# Hole saturation by interstitial zinc donors in AlInP cladding

## Result and conventions

Zinc enters the crystal in two forms:

- **Substitutional zinc**, $\mathrm{Zn}_s^-$, on a group-III site: a singly ionised acceptor, concentration $C_s$.
- **Interstitial zinc**, $\mathrm{Zn}_i^+$: a singly ionised donor, concentration $C_i$.

The hole concentration is $p$, the partial pressure of monatomic zinc vapour is $P_{\rm Zn}$. Temperature, alloy composition and phosphorus pressure are held fixed. Two constants then describe the uptake of zinc:

$$C_s\,p=K_sP_{\rm Zn},\qquad \frac{C_i}{p}=K_iP_{\rm Zn}.$$

With concentrations in cm$^{-3}$ and pressure in Pa, $K_s$ has the unit cm$^{-6}$ Pa$^{-1}$ and $K_i$ the unit Pa$^{-1}$.

**Claim.**

$$p=\left[\frac{K_sP_{\rm Zn}}{1+K_iP_{\rm Zn}}\right]^{1/2}\;\longrightarrow\;p_{\rm sat}=\left(\frac{K_s}{K_i}\right)^{1/2}\quad\text{for }K_iP_{\rm Zn}\to\infty,$$

while the total zinc concentration $C_{\rm tot}=C_s+C_i$ continues to rise.

Shorthand: $u=K_iP_{\rm Zn}$, a pressure without dimension. In this variable $p=p_{\rm sat}\sqrt{u/(1+u)}$.

## Route A: chemical equilibrium and charge balance

**Step 1. Reactions.** A zinc atom from the vapour fills a neutral group-III vacancy and releases a hole, or it enters an interstice and consumes one:

$$\mathrm{Zn(g)}+V_{\rm III}\rightleftharpoons \mathrm{Zn}_s^-+h^+,\qquad \mathrm{Zn(g)}+h^+\rightleftharpoons \mathrm{Zn}_i^+ .$$

Both reactions conserve charge.

**Step 2. Chemical potentials.** For dilute species $j=s,i,h$ and an ideal vapour,

$$\mu_j=\mu_j^\circ+k_BT\ln\frac{C_j}{C^\circ},\qquad \mu_g=\mu_g^\circ+k_BT\ln\frac{P_{\rm Zn}}{P^\circ},$$

with $C_h=p$ and reference values $C^\circ$, $P^\circ$. The phosphorus pressure fixes the vacancy potential $\mu_V$.

**Step 3. First equilibrium.** Setting $\mu_g+\mu_V=\mu_s+\mu_h$ and collecting the logarithms gives

$$C_s\,p=K_sP_{\rm Zn},\qquad K_s=\frac{(C^\circ)^2}{P^\circ}\exp\frac{\mu_g^\circ+\mu_V-\mu_s^\circ-\mu_h^\circ}{k_BT}.$$

**Step 4. Second equilibrium.** Setting $\mu_g+\mu_h=\mu_i$ gives

$$\frac{C_i}{p}=K_iP_{\rm Zn},\qquad K_i=\frac{1}{P^\circ}\exp\frac{\mu_g^\circ+\mu_h^\circ-\mu_i^\circ}{k_BT}.$$

An electrostatic potential shifts the potentials of $h^+$ and $\mathrm{Zn}_i^+$ up and that of $\mathrm{Zn}_s^-$ down by the same amount. It cancels in both constants.

**Step 5. Charge balance.** With electrons left out, positive and negative charge balance when

$$p+C_i=C_s .$$

Insert steps 3 and 4:

$$p+K_iP_{\rm Zn}\,p=\frac{K_sP_{\rm Zn}}{p}.$$

Multiply by $p$:

$$p^2\,(1+K_iP_{\rm Zn})=K_sP_{\rm Zn}.$$

The positive root is the claimed $p$.

**Step 6. Limit.** Divide numerator and denominator by $P_{\rm Zn}$:

$$p^2=\frac{K_s}{K_i+1/P_{\rm Zn}} .$$

The right side rises with pressure, stays below $K_s/K_i$ and tends to it. Hence $p\to p_{\rm sat}$ from below.

**Reading of the limit.** Subtract the second reaction from the first. The vapour drops out:

$$V_{\rm III}+\mathrm{Zn}_i^+\rightleftharpoons \mathrm{Zn}_s^-+2h^+,\qquad \frac{C_s\,p^2}{C_i}=\frac{K_s}{K_i}=p_{\rm sat}^2 .$$

This holds at every zinc pressure. Since $C_s/C_i=(1+u)/u\to1$ at high pressure, $p$ must approach $p_{\rm sat}$.

## Route B: counting neutral crystals

This route solves no equation for $p$. It sums over all neutral configurations of a finite crystal and takes averages.

**Step 1. Weights.** A crystal of volume $V$ contains $N_s$ acceptors, $N_i$ donors and $N_h$ holes. It exchanges zinc with a reservoir of activity $z=\exp(\mu_g/k_BT)$, which is proportional to $P_{\rm Zn}$ for an ideal vapour.

There are $\binom{M}{N}$ ways to place $N$ equal defects on $M$ sites:

$$\binom{M}{N}=\frac{M^N}{N!}\prod_{k=0}^{N-1}\left(1-\frac{k}{M}\right).$$

Each factor in the product differs from 1 by less than $N/M$. In the dilute limit the factors are set to 1. Non-degenerate holes have the same form of weight, with their single-particle partition function in place of $M$. The weight of a configuration class is then

$$w=\frac{a^{N_s}}{N_s!}\,\frac{b_i^{N_i}}{N_i!}\,\frac{b_h^{N_h}}{N_h!},\qquad a=Vq_sz,\quad b_i=Vq_iz,\quad b_h=Vq_h .$$

The $q$'s are statistical weights per volume at fixed temperature and phosphorus pressure.

**Step 2. Neutrality in each configuration.** Admit the configurations with $N_s=N_i+N_h=N$. For fixed $N$ the binomial theorem sums over the ways to share the positive charge:

$$\sum_{N_i+N_h=N}\frac{b_i^{N_i}b_h^{N_h}}{N_i!\,N_h!}=\frac{b^N}{N!},\qquad b=b_i+b_h .$$

The partition function becomes

$$Z=\sum_{N=0}^{\infty}\frac{(ab)^N}{(N!)^2}=I_0(x),\qquad x=2\sqrt{ab},$$

where $I_0$ is the modified Bessel function of order zero.

**Step 3. Mean number of acceptors.** Each factor $a$ counts one acceptor, so $\langle N\rangle=a\,\partial\ln Z/\partial a$. With $a\,\partial/\partial a=(x/2)\,d/dx$ and $I_0'=I_1$,

$$\langle N\rangle=\frac{x}{2}\,\frac{I_1(x)}{I_0(x)} .$$

For large $x$ the ratio is $I_1/I_0=1-1/(2x)+O(x^{-2})$. Hence

$$\langle N\rangle=\sqrt{ab}-\tfrac14+O(x^{-1}).$$

The correction tends to a quarter of an atom for the whole crystal. It vanishes per volume as $V\to\infty$.

**Step 4. Share of the holes.** Each factor $b_h$ counts one hole, and $Z$ depends on $b_h$ through $b$:

$$\langle N_h\rangle=b_h\frac{\partial\ln Z}{\partial b_h}=\frac{b_h}{b}\,\langle N\rangle .$$

**Step 5. Identify the constants.** Two averages connect the weights with $K_s$ and $K_i$.

- In the same way as for holes, $\langle N_i\rangle=(b_i/b)\langle N\rangle$. The ratio $\langle N_i\rangle/\langle N_h\rangle=b_i/b_h=q_iz/q_h$ is proportional to $P_{\rm Zn}$. Its coefficient is $K_i$.
- Since $N^2/(N!)^2=1/[(N-1)!]^2$, a shift of the summation index gives $\langle N^2\rangle=ab$. At fixed $N$ the mean number of holes is $(b_h/b)N$, so $\langle N_sN_h\rangle=(b_h/b)\,ab=ab_h$. By step 3, $\langle N\rangle^2/\langle N^2\rangle\to1$ for large $V$. The product $C_s\,p$ therefore tends to $ab_h/V^2=q_sq_hz$, again proportional to $P_{\rm Zn}$. Its coefficient is $K_s$.

Thus

$$K_sP_{\rm Zn}=q_sq_hz,\qquad K_iP_{\rm Zn}=\frac{q_iz}{q_h}.$$

**Step 6. Assemble.** From these definitions,

$$\frac{ab}{V^2}=q_sz\,(q_iz+q_h)=K_sP_{\rm Zn}(1+K_iP_{\rm Zn}),\qquad \frac{b_h}{b}=\frac{1}{1+K_iP_{\rm Zn}} .$$

For $V\to\infty$,

$$p=\frac{\langle N_h\rangle}{V}=\frac{\sqrt{K_sP_{\rm Zn}(1+K_iP_{\rm Zn})}}{1+K_iP_{\rm Zn}}=\left[\frac{K_sP_{\rm Zn}}{1+K_iP_{\rm Zn}}\right]^{1/2}.$$

**Step 7. Limit.** In units of $p_{\rm sat}$ the total positive charge is $\sqrt{u(1+u)}$, which grows as $u$. The hole share is $1/(1+u)$, which falls as $1/u$. Their product $\sqrt{u/(1+u)}$ tends to 1. Saturation is the balance of a growing charge and a shrinking share.

Step 7 is plotted against $u$ at fixed temperature, alloy composition and phosphorus pressure: the total positive charge and the hole concentration, both in units of $p_{\rm sat}$, and the hole share. At large $u$ the charge rises and the share falls with opposite slopes on the logarithmic axes, so their product, the hole concentration, levels off at 1.

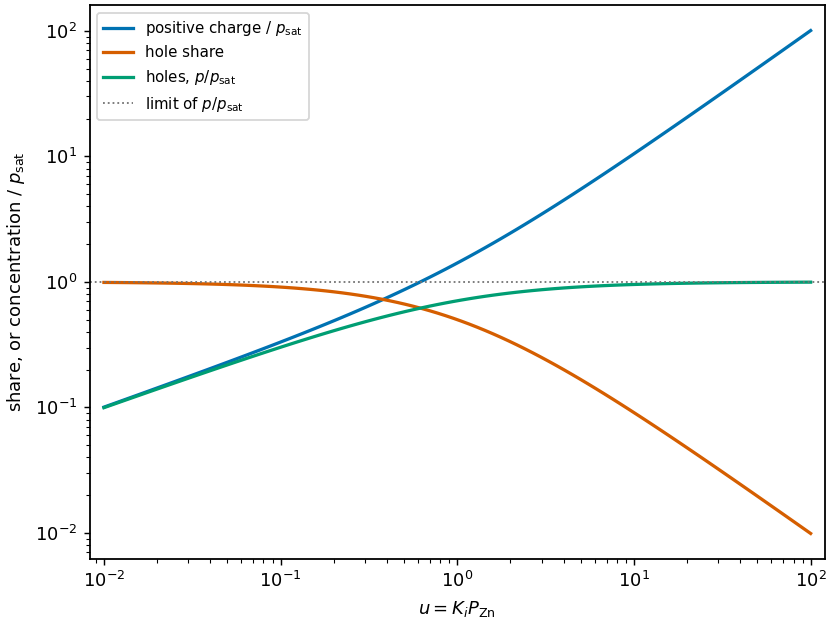

## What each route assumes

**Shared premises**

- Equilibrium with ideal monatomic zinc vapour, in a uniform region without a second phase.
- Fixed temperature, alloy composition and phosphorus pressure.
- Dilute defects that interact through overall neutrality alone; no pairs or clusters.
- Non-degenerate holes; all zinc singly ionised.
- No other charged defects or dopants; electrons left out.

**Particular to route A**

- Chemical potentials are logarithmic in the mean concentrations.
- Neutrality is imposed on these means.
- The crystal is macroscopic from the start. No distribution of particle numbers is needed.

**Particular to route B**

- The weights of configurations factorise as stated in its first step.
- Neutrality is imposed on every configuration.
- The volume is finite at first; the limit $V\to\infty$, taken in steps 5 and 6, removes the quarter-atom correction per volume.

**Cost of leaving out electrons.** Let $n=n_i^2/p$, with $n_i$ the intrinsic concentration. Charge balance is then $p+C_i=C_s+n$, and multiplication by $p$ gives

$$p^2=\frac{K_sP_{\rm Zn}+n_i^2}{1+K_iP_{\rm Zn}} .$$

The omission requires $n_i^2\ll K_sP_{\rm Zn}$. The saturation value is unchanged, because $n_i^2$ stays constant while $K_sP_{\rm Zn}$ grows.

**Window for the plateau.** Saturation needs $u\gg1$. Dilution needs $C_{\rm tot}\ll M_v$, where $M_v$ is the density of available sites. The next section shows $C_{\rm tot}\to2p_{\rm sat}u$, so both hold for

$$1\ll u\ll\frac{M_v}{2p_{\rm sat}} .$$

## Total zinc keeps rising

From $C_i=up$ and $C_s=(1+u)p$,

$$C_{\rm tot}=(1+2u)\,p .$$

A second form follows from $C_{\rm tot}^2-p^2=(C_s+C_i)^2-(C_s-C_i)^2=4C_sC_i$:

$$C_{\rm tot}^2=p^2+4K_sK_iP_{\rm Zn}^2 .$$

Both terms rise with pressure, so $C_{\rm tot}$ does too. At high pressure $p$ is bounded and

$$C_{\rm tot}\to2\sqrt{K_sK_i}\,P_{\rm Zn}=2p_{\rm sat}u .$$

**Yield per zinc atom.** The average yield is $p/C_{\rm tot}=1/(1+2u)$. For the marginal yield, differentiate with respect to $u$:

$$\frac{dp}{du}=\frac{p}{2u(1+u)},\qquad \frac{dC_{\rm tot}}{du}=2p+(1+2u)\frac{dp}{du}.$$

The quotient is

$$\frac{dp}{dC_{\rm tot}}=\frac{1}{4u^2+6u+1}.$$

At $u=1$ one zinc atom in three yields a net hole on average, but of the next atoms added one in eleven does.

**Holes against zinc, without the pressure.** Solve $C_{\rm tot}=(1+2u)p$ for $u$ and insert it in $p^2/p_{\rm sat}^2=u/(1+u)$:

$$\frac{p^2}{p_{\rm sat}^2}=\frac{C_{\rm tot}-p}{C_{\rm tot}+p}.$$

One pair of values $(C_{\rm tot},p)$ therefore fixes $p_{\rm sat}$.

**After cooling.** If $C_s$ and $C_i$ are frozen in, both species stay ionised and electrons remain left out, then $p=C_s-C_i$ keeps its value. The cladding inherits the plateau of the diffusion temperature.

**Phosphorus pressure.** Let the phosphorus vapour be $\mathrm P_4$. Adding phosphorus to the lattice creates group-III vacancies,

$$\tfrac14\mathrm{P_4(g)}\rightleftharpoons \mathrm P_{\rm P}+V_{\rm III},$$

so the vacancy concentration, and with it $K_s$, scales as $P_{\mathrm P_4}^{1/4}$. The interstitial reaction contains no lattice site, and $K_i$ does not change. Hence

$$p_{\rm sat}\propto P_{\mathrm P_4}^{1/8}.$$

A sixteenfold phosphorus pressure raises the plateau by $\sqrt2$.

## Numbers for a model cladding

Take a model AlInP cladding at one fixed diffusion temperature, with the assumed constants $K_s=$ 8 × 10³⁵ cm$^{-6}$ Pa$^{-1}$ and $K_i=$ 0.5 Pa$^{-1}$. The plateau of this model is $p_{\rm sat}=$ 1.26 × 10¹⁸ cm$^{-3}$.

| $P_{\rm Zn}$ (Pa) | $u$ | $C_s$ (cm$^{-3}$) | $C_i$ (cm$^{-3}$) | $C_{\rm tot}$ (cm$^{-3}$) | $p$ (cm$^{-3}$) |
|---|---|---|---|---|---|
| 0.02 | 0.0100 | 1.27 × 10¹⁷ | 1.26 × 10¹⁵ | 1.28 × 10¹⁷ | 1.26 × 10¹⁷ |
| 0.2 | 0.100 | 4.20 × 10¹⁷ | 3.81 × 10¹⁶ | 4.58 × 10¹⁷ | 3.81 × 10¹⁷ |
| 2 | 1 | 1.79 × 10¹⁸ | 8.94 × 10¹⁷ | 2.68 × 10¹⁸ | 8.94 × 10¹⁷ |
| 10 | 5 | 6.93 × 10¹⁸ | 5.77 × 10¹⁸ | 1.27 × 10¹⁹ | 1.15 × 10¹⁸ |
| 50 | 25 | 3.22 × 10¹⁹ | 3.10 × 10¹⁹ | 6.33 × 10¹⁹ | 1.24 × 10¹⁸ |

From the third row to the fifth, total zinc grows by a factor of 23.6, the hole concentration by a factor of 1.39.

**Premises checked in the model.** Three further assumed parameters are an effective valence-band density of states of 5 × 10¹⁹ cm$^{-3}$, a site density of 2 × 10²² cm$^{-3}$ and an intrinsic concentration of 10¹⁵ cm$^{-3}$.

- Non-degenerate holes: $p_{\rm sat}$ is 2.53 % of the density of states.
- Dilution: in the last row total zinc amounts to 0.316 % of the site density.
- Electrons: in the first row $n_i^2/(K_sP_{\rm Zn})=$ 6.25 × 10⁻⁵.
- Plateau window: $M_v/(2p_{\rm sat})=$ 7910, the upper bound that $u$ must stay well below.

**Finite volume.** At the pressure of the third row, a cube with an edge of 100 nm holds about 1790 acceptors. The quarter-atom correction of route B is a fraction 1.40 × 10⁻⁴ of them.

## Exercises

**1. Plateau from two readings.** A made-up sample has $C_{\rm tot}=$ 6 × 10¹⁸ cm$^{-3}$ and $p=$ 1.5 × 10¹⁸ cm$^{-3}$. Find $C_s$, $C_i$ and $p_{\rm sat}$.

*Solution.* Sum and difference give $C_s=(C_{\rm tot}+p)/2=$ 3.75 × 10¹⁸ cm$^{-3}$ and $C_i=(C_{\rm tot}-p)/2=$ 2.25 × 10¹⁸ cm$^{-3}$. Then $p_{\rm sat}=p\sqrt{C_s/C_i}=$ 1.94 × 10¹⁸ cm$^{-3}$.

**2. Price of approaching the plateau.** Which $u$ gives $p=f\,p_{\rm sat}$, and what is the average yield there? Evaluate for $f=$ 0.9.

*Solution.* From $f^2=u/(1+u)$,

$$u=\frac{f^2}{1-f^2},\qquad \frac{p}{C_{\rm tot}}=\frac{1}{1+2u}=\frac{1-f^2}{1+f^2}.$$

The values are $u=$ 4.26 and $p/C_{\rm tot}=$ 0.105. In the model cladding this takes a zinc pressure of 8.53 Pa.

**3. Doubly ionised interstitials.** Replace $\mathrm{Zn}_i^+$ by $\mathrm{Zn}_i^{2+}$, with $C_i=K_2p^2P_{\rm Zn}$. Does $p$ still saturate?

*Solution.* Charge balance is now $p+2C_i=C_s$. Insert both mass-action laws and multiply by $p/P_{\rm Zn}$:

$$\frac{p^2}{P_{\rm Zn}}+2K_2p^3=K_s .$$

Both terms on the left are positive, so $2K_2p^3<K_s$ and $p$ is bounded. The first term therefore vanishes as $P_{\rm Zn}\to\infty$, and

$$p\to\left(\frac{K_s}{2K_2}\right)^{1/3}.$$

The plateau persists with a cube root. Since $p$ stays bounded while $C_s=K_sP_{\rm Zn}/p$ grows, charge balance gives $C_i/C_s\to1/2$: one donor now compensates two acceptors.